Dear colleague,

Two wafers of your silicon IGBT, rated for 1700 V, differ in drift-layer thickness alone. Their blocking voltages, together with a multiplication measurement, determine how well holes are injected into the drift layer and how far they diffuse in it. Below I derive the inversion and carry the data errors through it.

## The model

The device is symmetric: a uniformly doped n-type drift layer of thickness $W$ and donor density $N$ lies between a p-type collector and a p-type body, without a buffer layer. In forward blocking the gate is off and $V>0$ is the collector voltage relative to the emitter terminal. The collector junction is then forward biased and the body junction blocks. The three layers form a pnp transistor whose emitter is the IGBT's collector and whose base, the drift layer, has no contact.

I take flat junctions, a fully depleted space-charge layer on the n side, low-level injection and no field in the neutral part. The built-in potential and the forward voltage of the collector junction are left out. Integrating the linear field gives

$$V=\frac{qNw^2}{2\varepsilon},\qquad w(V)=\sqrt{\frac{2\varepsilon V}{qN}},\qquad \ell(V)=W-w(V),$$

where $\varepsilon=\varepsilon_r\varepsilon_0$ and $\ell$ is the neutral base length, taken positive.

In the neutral part the excess hole density obeys $L^2p''=p$, with diffusion length $L$. With $p(0)=p_0$ at the injecting side and $p(\ell)=0$ at the depletion edge,

$$p(x)=p_0\,\frac{\sinh[(\ell-x)/L]}{\sinh(\ell/L)},\qquad \frac{p'(\ell)}{p'(0)}=\frac{1}{\cosh(\ell/L)}.$$

Let $\gamma$ be the hole fraction of the current at the injecting junction, taken independent of current and voltage. The current gain is therefore

$$\alpha(V)=\frac{\gamma}{\cosh[\ell(V)/L]}.$$

It rises with $V$ because $\ell$ shrinks.

A hole current $\alpha I$ enters the blocking junction and leaves it as $\alpha MI$, where $M$ is the multiplication factor for injected holes. Let $I_0$ be the remaining leakage, with its own multiplication included. Since the base is open, the same current $I$ crosses both junctions:

$$I=\alpha MI+I_0\quad\Rightarrow\quad I=\frac{I_0}{1-\alpha M}.$$

For finite positive $I_0$, the current diverges as $\alpha M$ reaches 1 from below. With the multiplication law

$$M=\frac{1}{1-(V/B)^m},$$

where $B$ is the avalanche voltage at which $M$ itself diverges, the blocking voltage satisfies

$$V_{\rm block}=B\,[1-\alpha(V_{\rm block})]^{1/m}.$$

This is an implicit equation. Its solution is unique wherever $V<B$ and $\ell>0$, because $\alpha$ rises with $V$ while $1/M$ falls.

## The data

The following values are made for this exercise and rounded as data are. All refer to 300 K. The errors are independent standard deviations.

| Quantity | Value | Error |
|---|---:|---:|
| Donor density $N$, in cm⁻³ | 5.0 × 10¹³ | 10¹² |
| Thickness $W_1$, in µm | 260 | 1 |
| Thickness $W_2$, in µm | 360 | 1 |
| Blocking voltage $V_1$ of wafer 1, in V | 2045 | 5 |
| Blocking voltage $V_2$ of wafer 2, in V | 2480 | 5 |
| $M_a$ at $V_a=$ 2000 V | 1.139 | 0.005 |
| $M_b$ at $V_b=$ 2600 V | 2.43 | 0.02 |

The two factors $M_a$ and $M_b$ come from a test structure on wafer 2 with a contact to the drift layer. They are ratios of the hole-initiated current leaving the space-charge layer to the hole current entering it. I treat $V_a$ and $V_b$ as free of error, and likewise the static dielectric constant of silicon, $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K).

At $V_b$ the space-charge layer is 259 µm wide, less than $W_2$. At the two blocking voltages the widths are $w_1=$ 230 µm and $w_2=$ 253 µm, each less than its wafer's thickness. The field profile at these points depends on $V$ and $N$ but not on $W$, so one multiplication law serves both wafers. I also take $\gamma$ and $L$ to be the same in both.

## From multiplication to gain

Define $y=1-1/M=(V/B)^m$. Its logarithm is linear in $\ln V$, so two points give

$$m=\frac{\ln(y_b/y_a)}{\ln(V_b/V_a)},\qquad B=V_b\,y_b^{-1/m}.$$

The data yield $m=$ 6.00 and $B=$ 2840 V.

The gain at each blocking voltage follows from $\alpha_i=1-y_i$, with $y_i=(V_i/B)^m$. Equivalently,

$$\ln y_i=(1-t_i)\ln y_a+t_i\ln y_b,\qquad t_i=\frac{\ln(V_i/V_a)}{\ln(V_b/V_a)}.$$

Both blocking voltages lie between $V_a$ and $V_b$, so this is an interpolation. It gives $\alpha_1=$ 0.861 and $\alpha_2=$ 0.557.

## From gain to diffusion length and injection

The neutral lengths are $\ell_1=$ 30.0 µm and $\ell_2=$ 107 µm. Dividing the two gain equations removes $\gamma$. With $s=\ell_2/L$ and $r=\ell_1/\ell_2$,

$$\frac{\cosh s}{\cosh(rs)}=\frac{\alpha_1}{\alpha_2}.$$

For $0<r<1$ the logarithm of the left side has derivative $\tanh s-r\tanh(rs)>0$. The left side starts at 1 and grows without bound, so any measured ratio above 1 gives one positive $s$. Here $s=$ 1.06, and hence

$$L=\frac{\ell_2}{s},\qquad \gamma=\alpha_1\cosh\frac{\ell_1}{L},$$

with the values $L=$ 101 µm and $\gamma=$ 0.899. The value of $\gamma$ lies below 1, as a current fraction must.

Put back into the implicit equation, these parameters return both blocking voltages. Two voltages have fixed two parameters, so this agreement checks the algebra and not the model.

The rising gain curve of each wafer meets the falling curve of $1/M$ at that wafer's blocking voltage, 2045 V for wafer 1 and 2480 V for wafer 2. Plotted against the collector voltage are $\alpha(V)$ for the thicknesses 260 µm and 360 µm and the common $1/M(V)$, with $N=$ 5.0 × 10¹³ cm⁻³, $L=$ 101 µm, $\gamma=$ 0.899, $m=$ 6.00 and $B=$ 2840 V held fixed.

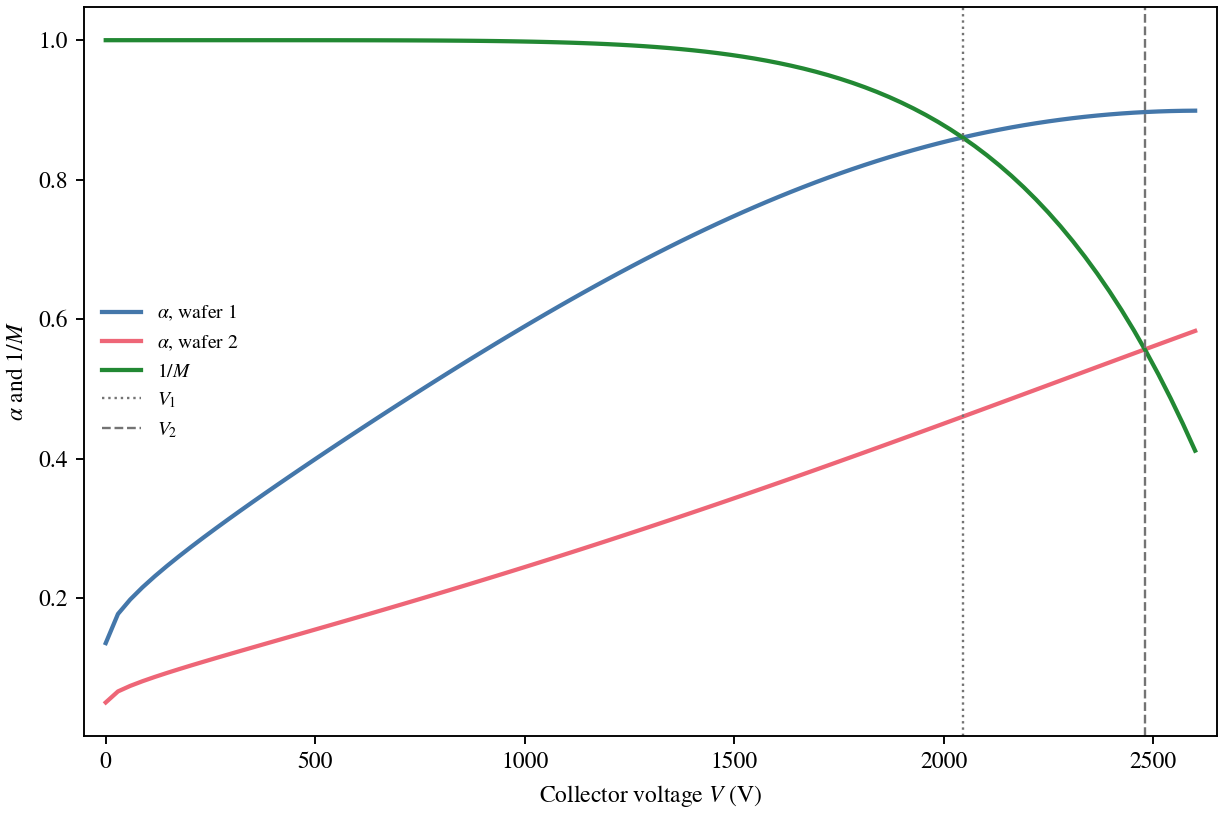

## How the errors carry through

I keep first-order changes. From $y=1-1/M$,

$$\delta\ln y=\mu,\qquad \mu=\frac{\delta M}{M(M-1)}.$$

The multiplication parameters therefore change by

$$\delta m=\frac{\mu_b-\mu_a}{\ln(V_b/V_a)},\qquad
\delta\ln B=-\frac{(1-t_B)\mu_a+t_B\mu_b}{m},$$

where $t_B=\ln(B/V_a)/\ln(V_b/V_a)$. Adding the independent parts in quadrature gives standard errors of 0.12 for $m$ and 6.2 V for $B$. These two errors share their sources, so I propagate $M_a$ and $M_b$ themselves into $L$ and $\gamma$.

Write $T_i=\tanh(\ell_i/L)$ and $q_i=\ell_iT_i/L$. Differentiating $\ln\alpha_i=\ln\gamma-\ln\cosh(\ell_i/L)$ gives

$$\delta\ln\gamma+q_i\,\delta\ln L=b_i,\qquad b_i=\delta\ln\alpha_i+\frac{T_i}{L}\,\delta\ell_i.$$

The two inputs to $b_i$ are

$$\delta\ln\alpha_i=-\frac{1-\alpha_i}{\alpha_i}\left[m\frac{\delta V_i}{V_i}+(1-t_i)\mu_a+t_i\mu_b\right],$$

$$\delta\ell_i=\delta W_i-\frac{w_i}{2}\left(\frac{\delta V_i}{V_i}-\frac{\delta N}{N}\right).$$

A blocking voltage thus enters twice, through the gain and through the neutral length, and both terms have the same sign in $b_i$. Solving the pair of linear equations gives

$$\delta\ln L=\frac{b_2-b_1}{q_2-q_1},\qquad
\delta\ln\gamma=\frac{q_2b_1-q_1b_2}{q_2-q_1}.$$

The next table lists the response, in percent, when each datum is raised by its standard error.

| Datum raised | Change of $L$ (%) | Change of $\gamma$ (%) |
|---|---:|---:|
| $V_1$ | 0.43 | −0.36 |
| $V_2$ | −1.6 | 0.13 |
| $M_a$ | 0.021 | −0.47 |
| $M_b$ | −0.49 | 0.035 |
| $N$ | 1.8 | 0.51 |
| $W_1$ | −0.39 | 0.32 |
| $W_2$ | 1.0 | −0.090 |

The donor density contributes most to the error of $L$, so a better value of $N$ is the first improvement to seek for that parameter. The smallest contribution to $L$ comes from $M_a$. Its error shifts $b_1$ and $b_2$ by amounts that differ by less than a tenth of the first shift, and $L$ depends on their difference.

The data are independent, so the squares of the entries in each column add. The result is

- $L=$ 101 µm with standard error 2.7 µm;
- $\gamma=$ 0.899 with standard error 0.0077.

The sum of the row-wise products of the two columns, divided by the product of their total relative errors, gives a correlation coefficient of 0.13. Use it when both parameters enter a later calculation.

## What the bias dependence does

Suppose the gain of wafer 1 were frozen at its zero-bias value, where the model has $w=0$ and $\ell=W_1$. Then

$$\alpha(0)=\frac{\gamma}{\cosh(W_1/L)}$$

would be 0.136, and the formula $B[1-\alpha(0)]^{1/m}$ would give 2772 V instead of the measured 2045 V. The difference, 727 V, is the blocking voltage that the frozen gain credits to the wafer by ignoring the shrinking base. The gain must therefore be evaluated at the blocking voltage itself, both when predicting that voltage and when inverting it.

With best regards,

Your theorist